Exponential decay of a planar multipole magnetic field

Problem

Long SmCo magnet rows of alternating polarity lie behind a flat wall of a plasma source, at centre spacing d = 6 cm. The field at the wall, B₀ = 0.08 T, is to be read as the amplitude of the fundamental spatial harmonic.

(a) Find the field in front of the wall in a model with one Fourier mode.
(b) Call the plasma "field-free" where |B| is below an assumed threshold Bₜ = 1 mT. Find the field-free fraction of a region of assumed depth L = 20 cm for the spacings d/2, d and 2d at fixed B₀.
(c) Compare the model with the field of rows of general profile.
(d) Test the comparison on a strip profile of assumed width w = 2 cm.
(e) Decide whether the field-free volume also grows when the same strips are moved closer together.

Premises and conventions

The wall is the plane y = 0 and the plasma fills y > 0. The rows run along z and are centred at x = 0, ±d, ±2d, …; the field of the row at x = 0 points into the plasma. The rows are infinite in length and number, so B lies in the x–y plane and does not depend on z. The half-space y > 0 has permeability μ₀ and is taken to carry no current. The field is static and vanishes as y → ∞. The magnets enter through the normal component B_y(x, 0), so the numbers below belong to the model profiles, and no property of SmCo is used.

With ∇×B = 0 and ∇·B = 0 we may write

B = −∇ψ,   ∂²ψ/∂x² + ∂²ψ/∂y² = 0.

The polarity repeats after two rows. The period is therefore 2d, and the fundamental wavenumber is k = 2π/(2d) = π/d.

Solution

(a) One mode

The smallest model with alternating polarity keeps a single cosine,

B_y(x, 0) = B₀ cos kx.

Put ψ = f(y) cos kx. Laplace's equation becomes f″ = k²f, with solutions exp(ky) and exp(−ky). The condition at infinity removes the first, and the wall value fixes the coefficient of the second:

ψ = (B₀/k) exp(−ky) cos kx,

B_x = B₀ exp(−ky) sin kx,   B_y = B₀ exp(−ky) cos kx.

The two components have equal amplitudes and are a quarter period apart in x. Since sin²kx + cos²kx = 1,

|B| = B₀ exp(−πy/d).   (1)

The magnitude is the same at every lateral position. The direction turns through the angle π from one row to the next: the field is normal to the wall over a row and parallel to it midway between rows.

The decay length is d/π = 1.91 cm. Each further depth d multiplies the field by exp(−π) = 0.0432.

(b) Field-free volume

The field (1) vanishes at no finite depth, so a threshold is needed to define the field-free region. Setting |B| = Bₜ gives a plane boundary at

yₜ = (d/π) ln(B₀/Bₜ).   (2)

Here ln(B₀/Bₜ) = 4.38. For 0 < yₜ < L, the field-free fraction of the region 0 < y < L is 1 − yₜ/L.

Spacing (cm) | Decay length (cm) | yₜ (cm) | Field-free fraction (%)
3 | 0.955 | 4.18 | 79.1
6 | 1.91 | 8.37 | 58.2
12 | 3.82 | 16.7 | 16.3

At fixed B₀ the thickness of the magnetised layer is proportional to d, so closer rows leave a larger field-free volume. The amplitude enters through a logarithm: doubling B₀ at the given spacing adds (d/π) ln 2 = 1.32 cm to yₜ, whereas doubling d doubles yₜ.

(c) General profile

Let the rows be identical apart from sign, each symmetric about its centre, with a bounded wall field. Then B_y(x, 0) is even in x and changes sign under x → x + d. Its Fourier series consists of cosines of odd order:

B_y(x, 0) = Σ bₙ cos nkx,   n = 1, 3, 5, …,

bₙ = (2/d) ∫ B_y(x, 0) cos nkx dx,   over −d/2 < x < d/2,

with b₁ = B₀ > 0. Each term is solved as in (a), with nk in place of k. Define u = exp(−ky) and q = u exp(ikx). Adding the modes gives

B_y + iB_x = Σ bₙ qⁿ,   (3)

and |B| is the modulus of this sum. The first term alone gives (1).

To see what a further mode does, keep n = 1 and n = 3 and put r = b₃/b₁:

|B| = B₀u √(1 + 2ru² cos 2kx + r²u⁴).

The magnitude now has a lateral ripple of period d. To first order in ru² its relative amplitude is |r| exp(−2πy/d).

For the full series, the bounded wall field gives a constant C such that |bₙ| ≤ CB₀ for all n. By the triangle inequality, |B| differs from B₀u by at most CB₀(u³ + u⁵ + …) = CB₀u³/(1 − u²). Hence, for y > 0 and every x,

| |B|/(B₀u) − 1 | ≤ C/[exp(2πy/d) − 1].   (4)

Every such array thus approaches the one-mode field (1) with increasing depth.

(d) Strips of finite width

Take B_y(x, 0) = ±Bₛ on strips of width w ≤ d centred on the rows, and zero in the gaps. With a = πw/(2d), the Fourier integral gives

bₙ = [4Bₛ/(nπ)] sin na,   B₀ = (4Bₛ/π) sin a.   (5)

To reproduce the given B₀, the strips need Bₛ = 0.126 T. The third harmonic has r = 0.667. Induction with the addition formula for the sine gives |sin na| ≤ n sin a, so (4) holds with C = 1.

The series (3) can be summed. For |q| < 1 the sum of qⁿ/n over odd n is artanh q. Writing sin na as a difference of exponentials,

B_y + iB_x = [2Bₛ/(iπ)] [artanh(q exp(ia)) − artanh(q exp(−ia))]
= (2Bₛ/π) arctan[2q sin a/(1 − q²)].

Over a row q = u, and midway between rows q = iu. Therefore

|B(0, y)| = (2Bₛ/π) arctan(sin a/sinh ky),

|B(d/2, y)| = (2Bₛ/π) artanh(sin a/cosh ky).   (6)

y (cm) | One mode (mT) | Over a row (mT) | Mid-gap (mT) | Bound (4) (%)
1 | 47.39 | 59.18 | 37.63 | 54.1
3 | 16.63 | 17.12 | 16.16 | 4.52
6 | 3.457 | 3.461 | 3.453 | 0.187

At each listed depth the strip field exceeds the one-mode value over a row and falls below it at mid-gap, and both deviations lie within the bound. By (4), the relative deviation is at most ε at every x once

y ≥ (d/2π) ln(1 + 1/ε).

For ε = 1 % this depth is 4.41 cm, which is smaller than yₜ.

Solving (6) for the threshold, with β = πBₜ/(2Bₛ), gives sinh ky = sin a/tan β over a row and cosh ky = sin a/tanh β at mid-gap. The two depths are 8.3693 cm and 8.3689 cm. The one-mode result (2), 8.3691 cm, lies between them.

The one-mode field (1) is compared in the figure with the strip fields (6) over a row and at mid-gap, on a logarithmic scale, for d = 6 cm, w = 2 cm and B₀ = 0.08 T. Near the wall the strip fields lie on either side of the straight line given by (1), and beyond 4.41 cm they are within 1 % of it. All three curves therefore cross the threshold Bₜ = 1 mT at practically the same depth, yₜ = 8.37 cm.

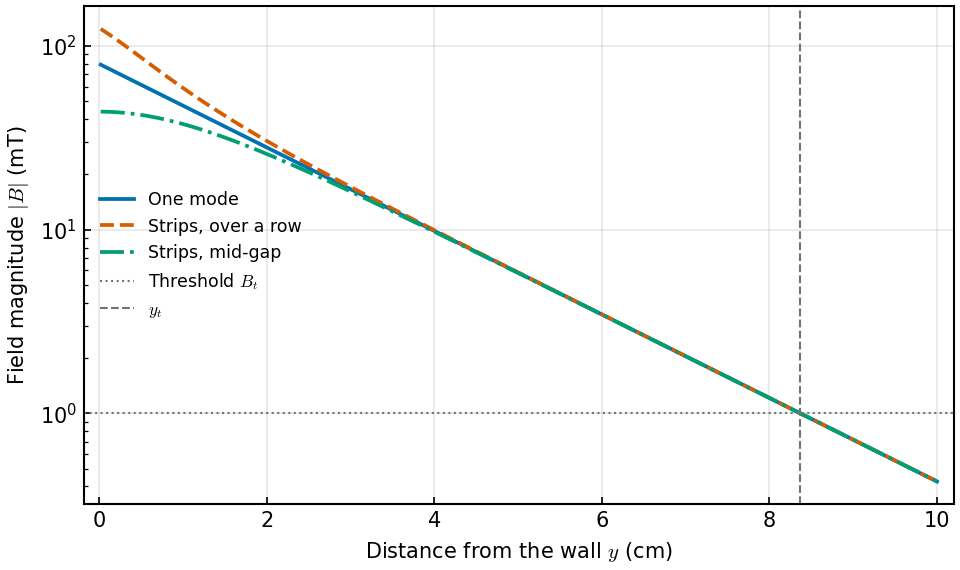

(e) The same strips moved closer

Now w and Bₛ are fixed. By (5), reducing d raises B₀, which works against the shorter decay length. Since ∂(ln B₀)/∂d = −(a cot a)/d, differentiation of (2) gives, for the fundamental,

∂yₜ/∂d = (1/π) [ln(B₀/Bₜ) − a cot a].

For 0 < a ≤ π/2 we have 0 ≤ a cot a < 1. The condition ln(B₀/Bₜ) > 1 is therefore sufficient for yₜ to fall as d falls. It is met at the given spacing, and it remains met as d is reduced towards w, because B₀ then rises.

Halving the spacing raises B₀ to 0.139 T and lowers yₜ from 8.37 cm to 4.71 cm. The field-free fraction grows from 58.2 % to 76.5 %, compared with 79.1 % when B₀ is held fixed.